Flux dependence of As₄ incorporation from a mobile precursor

Premises and conventions

As₄ molecules arrive at a Ga-covered surface with flux J, counted in molecules per area and time. Every arriving molecule enters a mobile precursor state. The precursor has the areal density n, taken as uniform, and it loses molecules in two ways.

• Desorption: a single As₄ molecule leaves the surface with rate constant k_d, in s⁻¹.
• Pair reaction: two As₄ molecules meet and react. The number of such events per area and time is k₂n², so k₂ has the unit cm²/s. It counts events, not molecules.

In each event four of the eight As atoms bond to Ga, and the other four leave as one As₄ molecule. Incorporated atoms stay in the crystal. The Ga layer is replenished well enough for k₂ to keep its value. The incorporation fraction S is the number of incorporated As atoms divided by the number of arriving As atoms.

Problem 1. From the reaction to a balance

Write the rate equation for n. Express S through n, and find its upper bound from atom counting.

Solution

Each pair event removes two molecules from the precursor. With k₂n² events per area and time, the pair reaction removes 2k₂n² molecules. The balance is therefore

dn/dt = J − k_d n − 2k₂n².

In steady state the left side is zero:

J = k_d n + 2k₂n².

The arriving atom flux is 4J. Each event incorporates four atoms, so the incorporated atom flux is 4k₂n². The ratio is

S = 4k₂n² / (4J) = k₂n²/J.

The factor 2 belongs to the loss of precursor molecules and is absent from the incorporated flux, because the four As atoms incorporated per event are the content of one molecule. Replacing k₂n² by (J − k_d n)/2 gives

S = 1/2 − k_d n/(2J).

For k_d > 0 and n > 0 the last term lowers S, so S stays below 1/2. Desorption of unreacted precursor is what separates S from this ceiling.

Problem 2. The precursor density

Solve the steady-state balance for n. Show that the surface reaches this density from any starting density n ≥ 0, and find how fast a small deviation decays.

Solution

The balance is a quadratic equation, 2k₂n² + k_d n − J = 0, with the roots

n₊ = [−k_d + √(k_d² + 8k₂J)]/(4k₂),
n₋ = [−k_d − √(k_d² + 8k₂J)]/(4k₂).

Their product is −J/(2k₂), which is negative. One root is thus positive and the other negative, and a density must be the positive one. Define

x = 8k₂J/k_d² and s = √(1 + x).

Both are pure numbers. The steady density becomes

n₊ = k_d(s − 1)/(4k₂).

For the approach to this value, factor the rate equation:

dn/dt = −2k₂(n − n₊)(n − n₋).

For n ≥ 0 the factor n − n₋ is positive. The density then rises when it is below n₊ and falls when it is above, so it moves to n₊ from either side.

For a small deviation δ = n − n₊ the second factor is n₊ − n₋ = k_d s/(2k₂). This gives

dδ/dt = −k_d s δ.

The relaxation time is τ = 1/(k_d s). It shortens as the flux rises, because s grows with J.

Problem 3. The incorporation fraction

Insert the density into S and write the result as a function of x alone. Relate it to the competition between the two loss channels.

Solution

Insert n₊ into S = k₂n²/J:

S = k_d²(s − 1)²/(16k₂J).

From the definition of x, k_d²/(k₂J) = 8/x. Hence

S = (s − 1)²/(2x).

Since x = s² − 1 = (s − 1)(s + 1), one factor s − 1 cancels:

S = (s − 1)/[2(s + 1)] = 1/2 − 1/(s + 1).

Finally, 1/(s + 1) = (s − 1)/x, so

S = 1/2 − [√(1 + x) − 1]/x, with x = 8k₂J/k_d².

This is the flux dependence sought.

To read the formula, let r be the ratio of pair loss to desorption loss:

r = 2k₂n²/(k_d n) = 2k₂n/k_d = (s − 1)/2.

A fraction r/(1 + r) of the arriving molecules reacts in pairs, and half of that fraction is incorporated. This gives S = r/[2(1 + r)], which equals (s − 1)/[2(s + 1)] once r is inserted.

Problem 4. Low flux, high flux and the order between them

Find S for small and for large x. Then find the local reaction order m = d ln G/d ln J of the incorporated flux G = SJ, at fixed k_d and k₂.

Solution

For small x the square root expands as

s = 1 + x/2 − x²/8 + x³/16 − …

Subtract 1, divide by x, and subtract the result from 1/2:

S = x/8 − x²/16 + …

The leading term is S → k₂J/k_d². In this limit n → J/k_d: desorption sets the density, and the pair reaction samples its square. The incorporated flux is then G → k₂J²/k_d², quadratic in J.

For large x, √x/(s + 1) tends to 1. From S = 1/2 − 1/(s + 1) it follows that

S → 1/2 − 1/√x = 1/2 − k_d/√(8k₂J),

up to terms that vanish faster than 1/√x. The ceiling of 1/2 is approached as the inverse square root of the flux. The incorporated flux tends to J/2 in the sense that G/J → 1/2.

For the order between these limits, use G = k₂n², so that m = 2 d ln n/d ln J. At fixed rate constants n is proportional to s − 1 and J to s² − 1. Therefore

d ln n = ds/(s − 1),
d ln J = 2s ds/(s² − 1).

Their ratio is (s + 1)/(2s), and

m = (s + 1)/s = 1 + 1/√(1 + x).

The order falls smoothly from 2 at low flux to 1 at high flux. Since S = G/J, the fraction itself has the logarithmic slope

d ln S/d ln J = m − 1 = 1/s.

This slope is positive, so S rises with J at every flux.

The full curve of S starts along the low-flux law x/8, then bends below it and flattens toward the ceiling of 1/2. Both axes are logarithmic, and the horizontal one shows x = 8k₂J/k_d², which is proportional to the flux at fixed k_d and k₂.

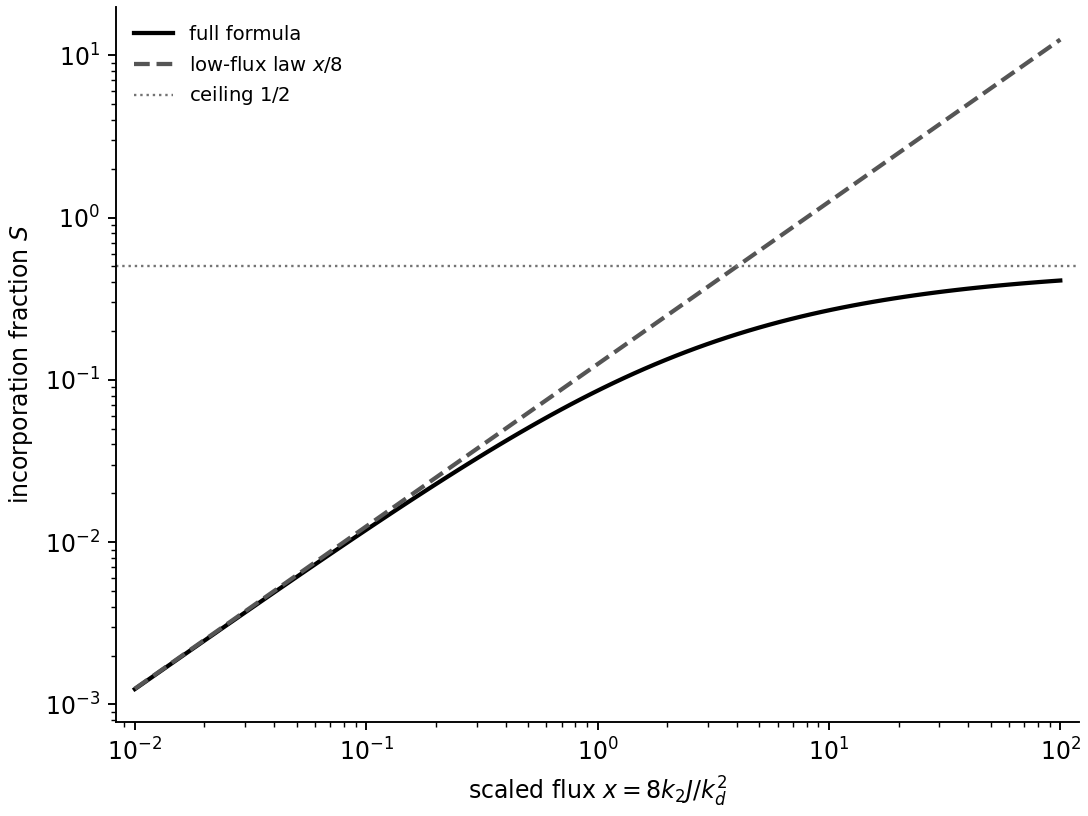

Problem 5. Turning the result into flux settings

(a) Find the As₄ flux that gives a chosen fraction S below 1/2.
(b) Ga atoms arrive with flux F and do not desorb. Find the As₄ flux J_F that keeps the amount of Ga on the surface constant.

Solution

(a) Solve S = (s − 1)/[2(s + 1)] for s:

s = (1 + 2S)/(1 − 2S).

Then x = s² − 1 = 8S/(1 − 2S)², and with the definition of x

J = (k_d²/k₂) · S/(1 − 2S)².

For S = 1/4, half the ceiling, the last factor equals 1. The corresponding flux is

J_h = k_d²/k₂.

It sets the flux scale of the whole curve, since x = 8J/J_h. Read the other way, one pair of values J and S fixes the ratio k₂/k_d² = S/[J(1 − 2S)²]. It does not fix k₂ and k_d separately, because S depends on them through this ratio alone.

(b) Each incorporated As atom binds one Ga atom. The amount N of free Ga per area obeys

dN/dt = F − 4k₂n².

It is constant when n = (1/2)√(F/k₂). Put this density into the precursor balance:

J_F = F/2 + (k_d/2)√(F/k₂).

The first term feeds the pair reaction. It is the flux that would suffice at S = 1/2. The second term replaces the precursor lost by desorption.

Because G rises with J, a flux above J_F drains the Ga layer and a flux below J_F lets Ga accumulate. The constant k₂ may be used in either case for as long as the Ga layer still satisfies the premise made for it.

Problem 6. As₄ on Ga-covered GaAs(111)B at 750 K

Apply the result to a model of this surface. Both rate constants follow Arrhenius laws with temperature-independent prefactors:

k_d = ν exp(−E_d/k_BT),
k₂ = A exp(−E₂/k_BT).

The assumed parameters are ν = 10¹³ s⁻¹, E_d = 1.1 eV, A = 0.01 cm²/s and E₂ = 0.2 eV. The numbers that follow are therefore those of the model.

(a) Find the rate constants and the flux scale J_h.
(b) Find S and m for As₄ fluxes of 10¹³, 10¹⁴ and 10¹⁵ cm⁻² s⁻¹.
(c) Find the As₄ flux that balances a Ga flux of 5 × 10¹⁴ cm⁻² s⁻¹.

Solution

(a) The Arrhenius laws give

k_d = 4.06 × 10⁵ s⁻¹,
k₂ = 4.53 × 10⁻⁴ cm²/s.

The flux at which S reaches half its ceiling is

J_h = k_d²/k₂ = 3.64 × 10¹⁴ cm⁻² s⁻¹.

(b) Compute x = 8k₂J/k_d² first, then S and m.

J = 10¹³ cm⁻² s⁻¹: x = 0.220, S = 0.0248, m = 1.91.
J = 10¹⁴ cm⁻² s⁻¹: x = 2.20, S = 0.141, m = 1.56.
J = 10¹⁵ cm⁻² s⁻¹: x = 22.0, S = 0.327, m = 1.21.

The low-flux law S = x/8 gives 0.0275 at the first flux. At the third it gives 2.75, which exceeds 1 and so cannot be a fraction of the arriving arsenic. The full formula keeps S below 1/2 there.

At the middle flux the precursor density is n = 1.77 × 10⁸ cm⁻². A small deviation from it decays with τ = 1.38 × 10⁻⁶ s. The steady-state formula applies to flux changes that are slow on this time scale.

(c) The two terms of J_F are

F/2 = 2.50 × 10¹⁴ cm⁻² s⁻¹,
(k_d/2)√(F/k₂) = 2.13 × 10¹⁴ cm⁻² s⁻¹.

Their sum is J_F = 4.63 × 10¹⁴ cm⁻² s⁻¹. At this setting S = F/(4J_F) = 0.270. A setting based on the ceiling S = 1/2 would supply the first term alone, and Ga would accumulate.

Problem 7. A temperature offset in the same model

The surface is at 770 K instead of 750 K, with the As₄ flux left at 10¹⁴ cm⁻² s⁻¹. Find the new S and the flux that restores the old one. Find also the apparent activation energy of S at the original temperature.

Solution

At fixed flux the Arrhenius laws give

x ∝ k₂/k_d² ∝ exp[(2E_d − E₂)/k_BT].

The desorption energy enters twice because the pair reaction depends on the square of the density. For the assumed energies 2E_d − E₂ = 2 eV is positive, so x and S fall on heating. At 770 K the model gives x = 0.985 and S = 0.0849, compared with S = 0.141 at 750 K.

Since S depends on x alone, the old value returns when J/J_h returns to its old value. The flux must be multiplied by

J_h(770 K)/J_h(750 K) = exp{[(2E_d − E₂)/k_B] · [1/(750 K) − 1/(770 K)]} = 2.23.

The restoring flux is 2.23 × 10¹⁴ cm⁻² s⁻¹.

The apparent activation energy E_app is defined as in an Arrhenius law, by E_app = −d ln S/d(1/k_BT). Combine d ln S/d ln x = 1/s with the temperature dependence of x:

E_app = −(2E_d − E₂)/√(1 + x).

At 750 K and the middle flux this is −1.12 eV. It is negative because S falls on heating. It tends to −(2E_d − E₂) at low flux and to zero at high flux, where S approaches 1/2 whatever the rate constants are. The apparent activation energy thus gives the energy combination 2E_d − E₂ after multiplication by −√(1 + x), and x follows from the value of S itself through x = 8S/(1 − 2S)².